Free-particle and diffusive limits of the self van Hove function

1. Definitions and premises

Consider a liquid of identical particles of mass m at temperature T, and follow one of them. For a molecule, the position R(t) is that of the centre of mass and m is the total mass. The displacement in a time t is ΔR(t) = R(t) − R(0). The x components of position, displacement, velocity and acceleration are written x, Δx, v and a. Angular brackets denote an equilibrium average in the limit of an infinite system at fixed density.

The self van Hove function is the probability density of the displacement,

Gₛ(r,t) = ⟨δ(r − ΔR(t))⟩.  (1)

Its spatial Fourier transform is the self intermediate scattering function. With the x axis along the wave vector, whose magnitude is k > 0,

Fₛ(k,t) = ∫ Gₛ(r,t) exp(−ik·r) d³r = ⟨exp(−ikΔx(t))⟩.  (2)

The self dynamic structure factor, or spectrum, is

Sₛ(k,ω) = (1/2π) ∫ Fₛ(k,t) exp(iωt) dt.  (3)

Here ω is an angular frequency, and integrals without limits run over the whole range of their variable. A half-width means the half-width at half maximum. There are four premises.

P1, equilibrium. The motion is classical, the potential energy does not depend on the velocities, and the liquid is homogeneous, isotropic and in canonical equilibrium. Averages are then stationary, that is, unchanged by a shift of the time origin. The Boltzmann factor separates into kinetic and potential parts, so v has the Maxwell distribution

f(v) = (2πv_T²)^(−1/2) exp[−v²/(2v_T²)],  v_T² = k_BT/m,  (4)

with ⟨v²⟩ = v_T² and ⟨v⁴⟩ = 3v_T⁴.

P2, finite forces. The velocity is the time integral of an acceleration whose mean square is finite. This defines the Einstein frequency Ω through

⟨a²⟩ = Ω²v_T².  (5)

P3, decay of the velocity autocorrelation. The function Z(t) = ⟨v(0)v(t)⟩ is absolutely integrable, and the constant

D = ∫₀^∞ Z(t) dt  (6)

is positive. Z refers to one Cartesian component, so by isotropy it is one third of the autocorrelation of the velocity vector.

P4, decay of higher correlations. Let Cₙ(t₁,…,tₙ) be the joint cumulant of v(t₁),…,v(tₙ), the part of the average of their product that remains when all products of lower cumulants are subtracted. Let Bₙ(t) be the integral of |Cₙ(0,t₂,…,tₙ)| over the region in which each of t₂,…,tₙ lies between −t and t. For every even n ≥ 4 we require

Bₙ(t)/t^(n/2 − 1) → 0 as t → ∞.  (7)

This condition is met, in particular, if each Bₙ(t) stays bounded.

The free-particle limit will be derived from P1 and P2, and the diffusive limit from P1, P3 and P4.

2. General properties

A rotation by π about the z axis reverses the x component of every vector. By isotropy, Δx and −Δx therefore have the same distribution. It follows that Fₛ is real and that all odd moments and odd cumulants of Δx vanish. By stationarity, Δx(−t) = x(−t) − x(0) is distributed like x(0) − x(t) = −Δx(t). Hence Fₛ is even in t, Sₛ is even in ω, and it suffices to consider t ≥ 0.

We shall need the Fourier transform of a Gaussian. If X is a Gaussian variable of zero mean and variance σ², completing the square in the exponent gives

⟨exp(−iλX)⟩ = exp(−σ²λ²/2),  (8)

and the inverse transform is

(1/2π) ∫ exp(−σ²λ²/2) exp(iλX) dλ = (2πσ²)^(−1/2) exp[−X²/(2σ²)].  (9)

Now introduce A(t) = exp(−ikx(t)). Stationarity and the inverse of (3) give

⟨A(t)A*(t′)⟩ = Fₛ(k,t − t′) = ∫ Sₛ(k,ω) exp[−iω(t − t′)] dω.  (10)

Thus Fₛ is a continuous autocorrelation function with Fₛ(k,0) = 1. By the Wiener–Khinchin theorem its spectrum is non-negative, and (10) at t = t′ shows that the spectrum has unit area. So Sₛ is a probability distribution in ω. The function Fₛ is a characteristic function in two ways: in the variable k it belongs to Gₛ, and in the variable t it belongs to Sₛ.

This allows us to use Lévy's continuity theorem. If a family of characteristic functions converges at each point to a function that is continuous at the origin, the corresponding distributions converge to the distribution belonging to the limit. When that limit has a density, the weight in every interval, or every box in three dimensions, converges to the weight given by that density. The sign ≃ in the limiting forms of Gₛ and Sₛ below denotes this convergence, in the scaled variable stated with each form.

The moments of the spectrum follow from (10). Differentiate n times with respect to t and n times with respect to t′, and then set t = t′. The right side becomes the moment M₂ₙ = ∫ ω²ⁿ Sₛ dω, and the left side becomes ⟨|dⁿA/dtⁿ|²⟩. The first two derivatives of A are

dA/dt = −ikvA,  d²A/dt² = (−ika − k²v²)A.

Since |A| = 1, their squared moduli are k²v² and k²a² + k⁴v⁴. Averaging with (4) and (5) gives the sum rules

M₂ = k²v_T²,  (11)

M₄ = 3k⁴v_T⁴ + k²v_T²Ω².  (12)

The variance of the spectrum is therefore k²k_BT/m at every k, whatever the forces. The forces first enter in the fourth moment.

3. The free-particle limit

Integrating the acceleration twice, and exchanging the order of the two integrations, gives

Δx(t) = v(0)t + ξ(t),  ξ(t) = ∫₀^t (t − t′) a(t′) dt′.  (13)

For a free particle ξ = 0. The displacement is then the Maxwellian velocity multiplied by t, and (8) with λ = kt yields

F_free(k,t) = exp(−k²v_T²t²/2) = exp[−k_BTk²t²/(2m)].  (14)

The effect of ξ in the liquid can be bounded. For real α and β, the chord between exp(iα) and exp(iβ) is no longer than the arc, so |exp(iα) − exp(iβ)| ≤ |α − β|. Applied to the phases kΔx and kv(0)t, this gives |Fₛ − F_free| ≤ k⟨|ξ|⟩. By the Cauchy–Schwarz inequality and stationarity, ⟨|a(t′)|⟩ ≤ ⟨a²⟩^(1/2) = Ωv_T at each time t′. The integral of t − t′ from 0 to t is t²/2, so that

|Fₛ(k,t) − F_free(k,t)| ≤ kv_TΩt²/2.  (15)

The leading difference at fixed k follows from the sum rules. Since M₄ is finite, Fₛ has the Taylor expansion

Fₛ = 1 − M₂t²/2 + M₄t⁴/4! + o(t⁴),  (16)

where o(t⁴) denotes a remainder that vanishes faster than t⁴. In the logarithm of (16) the coefficient of t⁴ is M₄/4! − M₂²/8 = (M₄ − 3M₂²)/4!. Inserting (11) and (12) gives

ln Fₛ = −(k²v_T²t²/2)(1 − Ω²t²/12) + o(t⁴).  (17)

At short times, then, Fₛ tends to the free-particle form. The leading relative correction to the exponent is −Ω²t²/12, and its sign means that the forces slow the initial decay.

The spectrum (3) involves Fₛ at all times. To obtain its shape we take a limit in which the whole decay takes place at short times. Introduce the scaled time s = kv_Tt and hold it fixed. The right side of (15) becomes (Ω/kv_T)s²/2, which vanishes as k grows. Hence

Fₛ(k, s/(kv_T)) → exp(−s²/2) as k → ∞ at fixed s.  (18)

The small parameter of this limit is Ω/(kv_T), and Ωt = sΩ/(kv_T) tends to zero with it.

Equation (18) can be read in both of the ways described in Section 2. First, its left side is the characteristic function of the vector ΔR/(v_Tt), evaluated at a wave vector of magnitude s, and the limit is that of t → 0. Lévy's theorem, with (9) applied to each Cartesian component, gives

Gₛ(r,t) ≃ (2πv_T²t²)^(−3/2) exp[−r²/(2v_T²t²)].  (19)

This is the Maxwell distribution of the velocity r/t, and its width grows in proportion to t.

Second, the left side of (18) is, as a function of s, the characteristic function of the scaled frequency ω/(kv_T). That variable therefore acquires a Gaussian distribution of unit variance as k → ∞. Restoring the units with (9),

Sₛ(k,ω) ≃ (2πk²v_T²)^(−1/2) exp[−ω²/(2k²v_T²)].  (20)

The limiting spectrum is a Gaussian of variance k²v_T² = k_BTk²/m. Setting the exponential equal to 1/2 gives its half-width,

Γ_G = (2 ln 2)^(1/2) kv_T.

The sum rules show how this shape is approached. From (11) and (12), M₄/M₂² = 3 + (Ω/kv_T)², whereas a Gaussian has the ratio 3. For Ω > 0 the spectrum thus differs from a Gaussian at every finite k, and the excess in the ratio falls as 1/k².

4. The diffusive limit

For long times we write the displacement as the integral of the velocity, Δx(t) = ∫₀^t v(t₁) dt₁. Its mean square, denoted W(t), is the integral of ⟨v(t₁)v(t₂)⟩ = Z(t₂ − t₁) over the square in which t₁ and t₂ both run from 0 to t. Stationarity makes Z even, so the two halves of the square on either side of the diagonal contribute equally. In the half with t₂ > t₁, put t′ = t₂ − t₁. At fixed t′ the variable t₁ runs over an interval of length t − t′, and therefore

W(t) = ⟨Δx(t)²⟩ = 2 ∫₀^t (t − t′) Z(t′) dt′.  (21)

Divide by 2t. The integrand (1 − t′/t)Z(t′), taken as zero for t′ > t, is bounded in magnitude by |Z(t′)|, which is integrable by P3. At each t′ it tends to Z(t′) as t grows. The dominated convergence theorem then gives

W(t)/(2t) → ∫₀^∞ Z(t′) dt′ = D as t → ∞.  (22)

The three Cartesian components contribute equally, so ⟨|ΔR|²⟩/(6t) tends to D as well. This identifies the Green–Kubo integral (6) with the self-diffusion coefficient defined by the growth of the mean square displacement.

To determine Fₛ we also need the higher cumulants κₙ(t) of Δx(t). A joint cumulant is linear in each of its arguments, so κₙ(t) is the integral of Cₙ(t₁,…,tₙ) over all n times, each from 0 to t. By stationarity we may subtract t₁ from every argument. The n − 1 differences lie between −t and t, so the integral over them is at most Bₙ(t) in magnitude. The remaining integral over t₁ supplies a factor t. With P4,

|κₙ(t)|/t^(n/2) ≤ Bₙ(t)/t^(n/2 − 1) → 0 as t → ∞  (23)

for every even n ≥ 4. The odd cumulants vanish by the symmetry found in Section 2.

Now let the scaled time be s = Dk²t, and let k → 0 at fixed s > 0, so that t → ∞. Consider the phase Y = kΔx(t) that appears in (2). Its nth cumulant is kⁿκₙ(t), with k² = s/(Dt). For n = 2, equation (22) gives

k²W(t) = sW(t)/(Dt) → 2s.

For n ≥ 3, equation (23) and the vanishing of the odd cumulants give

kⁿκₙ(t) = (s/D)^(n/2) κₙ(t)/t^(n/2) → 0.

Each moment of Y is a polynomial in its cumulants, so every moment tends to the corresponding moment of a Gaussian variable with zero mean and variance 2s. A Gaussian distribution is determined by its moments. By the moment convergence theorem of Fréchet and Shohat, the distribution of Y therefore tends to this Gaussian, and the average of the bounded continuous function exp(−iY) converges with it. Equation (8), with λ = 1 and σ² = 2s, yields

Fₛ(k, s/(Dk²)) → exp(−s) as k → 0 at fixed s.  (24)

In the original variables, and with negative times included by evenness, the limiting form is exp(−Dk²|t|). The limit is a joint one: k becomes small and t becomes long while Dk²t stays fixed.

The left side of (24) is the characteristic function of ΔR/(Dt)^(1/2) at a wave vector of magnitude √s. By Lévy's theorem this scaled displacement becomes Gaussian as t → ∞, with variance 2 in each component. Applying (9) to the three components,

Gₛ(r,t) ≃ (4πDt)^(−3/2) exp[−r²/(4Dt)].  (25)

The width now grows as √t. For t > 0 the function exp(−Dk²t) obeys ∂F/∂t = −Dk²F, and multiplication by −k² is the Fourier transform of ∇². The right side of (25) is therefore the solution of the diffusion equation ∂G/∂t = D∇²G that starts from δ(r).

As a function of s, the left side of (24) is the characteristic function of the scaled frequency ω/(Dk²). The limit exp(−|s|) is continuous at s = 0, so Lévy's theorem applies again. In the transform (3) of exp(−Dk²|t|), the contributions of negative and positive times are complex conjugates, and their sum is

(1/π) Re ∫₀^∞ exp[−(Dk² − iω)t] dt = (1/π) Re [1/(Dk² − iω)].

Taking the real part gives, as k → 0,

Sₛ(k,ω) ≃ (1/π) Dk²/[ω² + (Dk²)²].  (26)

This is a Lorentzian of unit area. It falls to half its peak value at ω = ±Dk², so its half-width is

Γ_L = Dk².

5. The two limits compared

Under P1 to P4 the spectrum passes from the Gaussian (20) at large k to the Lorentzian (26) at small k. The half-width of the first is proportional to k and is fixed by temperature and mass. The half-width of the second is proportional to k² and depends on the forces through the integral of Z(t).

The Lorentzian has an infinite second moment, while (11) gives a finite one at every k. The two statements are consistent. In the scaled frequency ω/(Dk²), the second moment (11) is v_T²/(Dk)², which diverges in the limit k → 0 that produces the Lorentzian. Likewise, exp(−|s|) has a cusp at s = 0, while (16) has zero slope at t = 0. Any fixed interval of time, including the one in which the decay is parabolic, shrinks to the point s = 0 as k → 0.

The free-particle and diffusive forms of Fₛ fall to 1/e at the respective times

t_F = √2/(kv_T),  t_D = 1/(Dk²).  (27)

These are equal at k_c = v_T/(√2 D), which we take as the definition of the crossover wave number.

6. Numerical illustration: a model of liquid methane

Take a classical liquid with the molecular mass of methane, m = 16.04 amu, at T = 110 K. The thermal velocity in (4) is v_T = 239 m/s. For the dynamics we assume a model in which the three velocity components are independent stationary Gaussian processes of zero mean. Each has an autocorrelation function that obeys, for t ≥ 0,

Z″ + Z′/τ + Ω²Z = 0,  Z(0) = v_T²,  Z′(0) = 0,  (28)

where primes on Z denote time derivatives. The assumed parameters are Ω = 10 ps⁻¹ and τ = 0.15 ps. The results that depend on them are properties of this model.

Since Ωτ > 1/2, the solution is a damped oscillation,

Z(t) = v_T² exp(−γt)[cos ω₁t + (γ/ω₁) sin ω₁t],  (29)

with γ = 1/(2τ) and ω₁ = (Ω² − γ²)^(1/2). The Laplace transform of (28), with variable p, is v_T²(p + 1/τ)/(p² + p/τ + Ω²). Its real part at p = −iω is

∫₀^∞ Z(t) cos ωt dt = (v_T²Ω²/τ)/[(Ω² − ω²)² + ω²/τ²].

This is positive at every frequency, so Z is an admissible autocorrelation function.

The model has the properties used in the derivation. It is stationary and isotropic, with the velocity distribution (4). Differentiating ⟨v(t)v(t′)⟩ = Z(t − t′) with respect to both times gives ⟨a²⟩ = −Z″(0), which equals Ω²v_T² by (28), so Ω is the frequency of P2. The exponential decay in (29) makes Z absolutely integrable. All cumulants of a Gaussian process beyond the second vanish, so P4 holds. Setting ω = 0 in the cosine transform gives the positive constant required by P3,

D = v_T²/(Ω²τ) = 3.80 × 10⁻⁹ m²/s.

The crossover wave number is then k_c = 44.4 nm⁻¹.

Let J(t) be the integral of Z from 0 to t. Integrating (28) once gives

J(t) = D − [Z′(t) + Z(t)/τ]/Ω².  (30)

Equation (21) implies dW/dt = 2J with W(0) = 0, so a second integration gives

W(t) = 2Dt + 2[v_T² − Z(t)]/Ω² − 2J(t)/(Ω²τ).  (31)

The displacement is linear in the Gaussian velocity and is therefore itself Gaussian. By (8), at all k and t in this model,

Fₛ(k,t) = exp[−k²W(t)/2].  (32)

At long times Z → 0 and J → D. Then W − 2Dt → 2b, where b = (v_T²/Ω²)[1 − 1/(Ωτ)²] = 3.17 × 10⁻⁴ nm². At fixed k the long-time form of (32) is thus exp(−k²b) exp(−Dk²t). The amplitude exp(−k²b) is 0.9987 at k = 2 nm⁻¹ and 0.602 at k = 40 nm⁻¹. It tends to 1 as k → 0, in agreement with the joint limit (24).

We compare (32) with the two limits through its decay time and its peak height. The decay time t_e is the first time at which k²W = 2, and it is to be compared with the times (27). The peak height is Sₛ(k,0) = (1/π) ∫₀^∞ Fₛ dt, evaluated by numerical integration. Dividing it by the peak heights of the Lorentzian (26) and of the Gaussian (20) gives the ratios

ρ_L = πDk² Sₛ(k,0),  ρ_G = (2π)^(1/2) kv_T Sₛ(k,0).

k (nm⁻¹) | t_e (ps) | t_D (ps) | t_F (ps) | ρ_L | ρ_G
2 | 65.7 | 65.8 | 2.96 | 0.9987 | 25.03
10 | 2.55 | 2.63 | 0.592 | 0.9710 | 4.867
40 | 0.162 | 0.164 | 0.148 | 0.9681 | 1.213
100 | 0.0601 | 0.0263 | 0.0592 | 2.038 | 1.021
400 | 0.0148 | 0.00164 | 0.0148 | 7.991 | 1.001

In the first row, where k/k_c = 0.045, the decay time and the peak height agree with the diffusive values to within one percent, while t_F is too short by more than a factor of ten. The Lorentzian half-width is Γ_L = 0.0152 ps⁻¹. At this frequency the numerical transform of (32) has fallen to 0.500 of its peak value, against 1/2 for the limiting form.

In the last row, where Ω/(kv_T) = 0.105, the decay time and the peak height agree with the free-particle values to within one percent, while t_D is too short by more than a factor of five. The Gaussian half-width is Γ_G = 112 ps⁻¹, and at this frequency the numerical transform of (32) has fallen to 0.499 of its peak value. The model spectrum thus has the height and half-width of the diffusive Lorentzian at k = 2 nm⁻¹ and those of the free-particle Gaussian at k = 400 nm⁻¹.

The decay time of the model follows the diffusive law t_D ∝ 1/k² at small k and bends over to the free-particle law t_F ∝ 1/k near k_c = 44.4 nm⁻¹, where the two limiting lines cross. The figure shows t_e from (32) and the two times (27) against k on logarithmic axes, for T = 110 K, Ω = 10 ps⁻¹ and τ = 0.15 ps. The points mark the five values of t_e in the table.

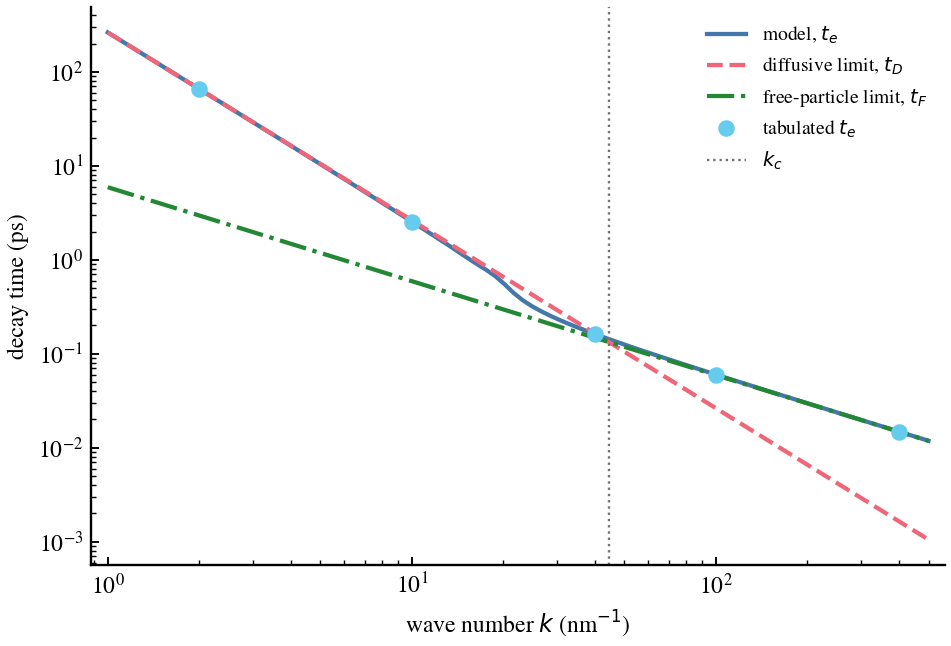

